At $\alpha=0$, the single-orbital limit, the exchange enhancement factor of the SCAN meta-GGA reduces to

$$F_x(s)=h_{0x}\left[1-e^{-a_1/\sqrt{s}}\right],$$

where $s=|\nabla n|/(2k_Fn)$ is the reduced gradient and $k_F$ the Fermi wavevector of the density $n$. The height $h_{0x}$ can be read directly from the plateau. The parameter $a_1$ sits inside an exponential, but on logarithmic axes it becomes a position. For small $s$ the curve follows $h_{0x}$, for large $s$ it follows $h_{0x}a_1/\sqrt{s}$, and the two limits are equal at

$$s_c=a_1^2 .$$

The height has cancelled. Changing $h_{0x}$ moves the curve vertically and changing $a_1$ moves it horizontally; its shape stays the same.

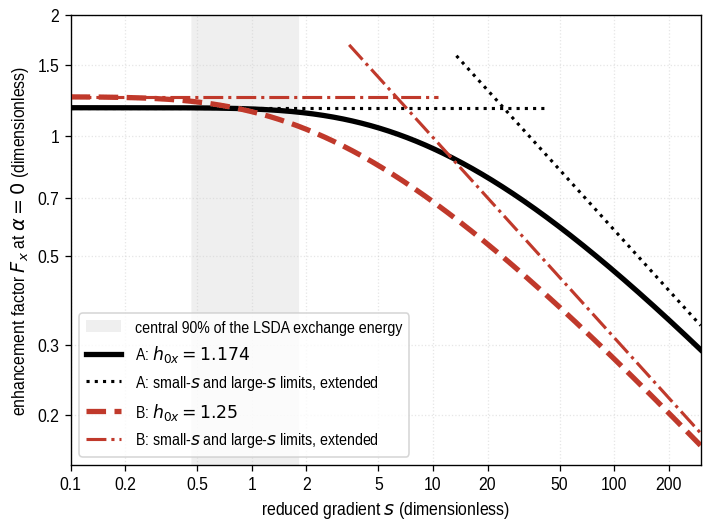

For curve B, the red limiting lines meet slightly above $s=6$, so $a_1\approx2.5$. Do the same with the black dotted lines: the square root of the abscissa where they meet is $a_1$ for curve A, which agrees with SCAN's published value to reading accuracy. The square root helps, since a 4% error in $s_c$ becomes only 2% in $a_1$.

The thick curve offers a check that needs no tail. At $s_c$ the exponent is $-1$, so $F_x$ must have fallen to $1-1/e\approx0.63$ of its plateau. For A this means a height of $0.63\times1.174\approx0.74$, which the solid line should reach directly below the dotted corner. This criterion is also the safer one when only the curve is given: even at the right edge of the plot, A has not yet joined its limiting line.

The two values of $a_1$ were not chosen freely. Each makes the exchange energy of the hydrogen atom, evaluated with its exact density and spin scaling, equal to $-5/16$ hartree. The local spin-density approximation (LSDA) gives $-0.268$ hartree. Multiplied by 1.25, this becomes $-0.335$ hartree, so the bracket in B must remove 6.7% of the magnitude; with 1.174 it has to remove only about 0.7%. The higher plateau therefore needs the earlier descent. Because the energy weight has the same sign everywhere, equal integrals also force the thick curves to cross, and they do so inside the grey band, which holds the central 90% of hydrogen's LSDA exchange energy.

Now compare the band with the corners. Both lie to its right, A's by more than a factor of ten in $s$. Hydrogen thus fixes $a_1$ mainly through the first slight departure from the plateau, and the assumed exponential form carries that information out to the corner. A different interpolation between the same two limiting laws could satisfy the same energy condition and bend elsewhere.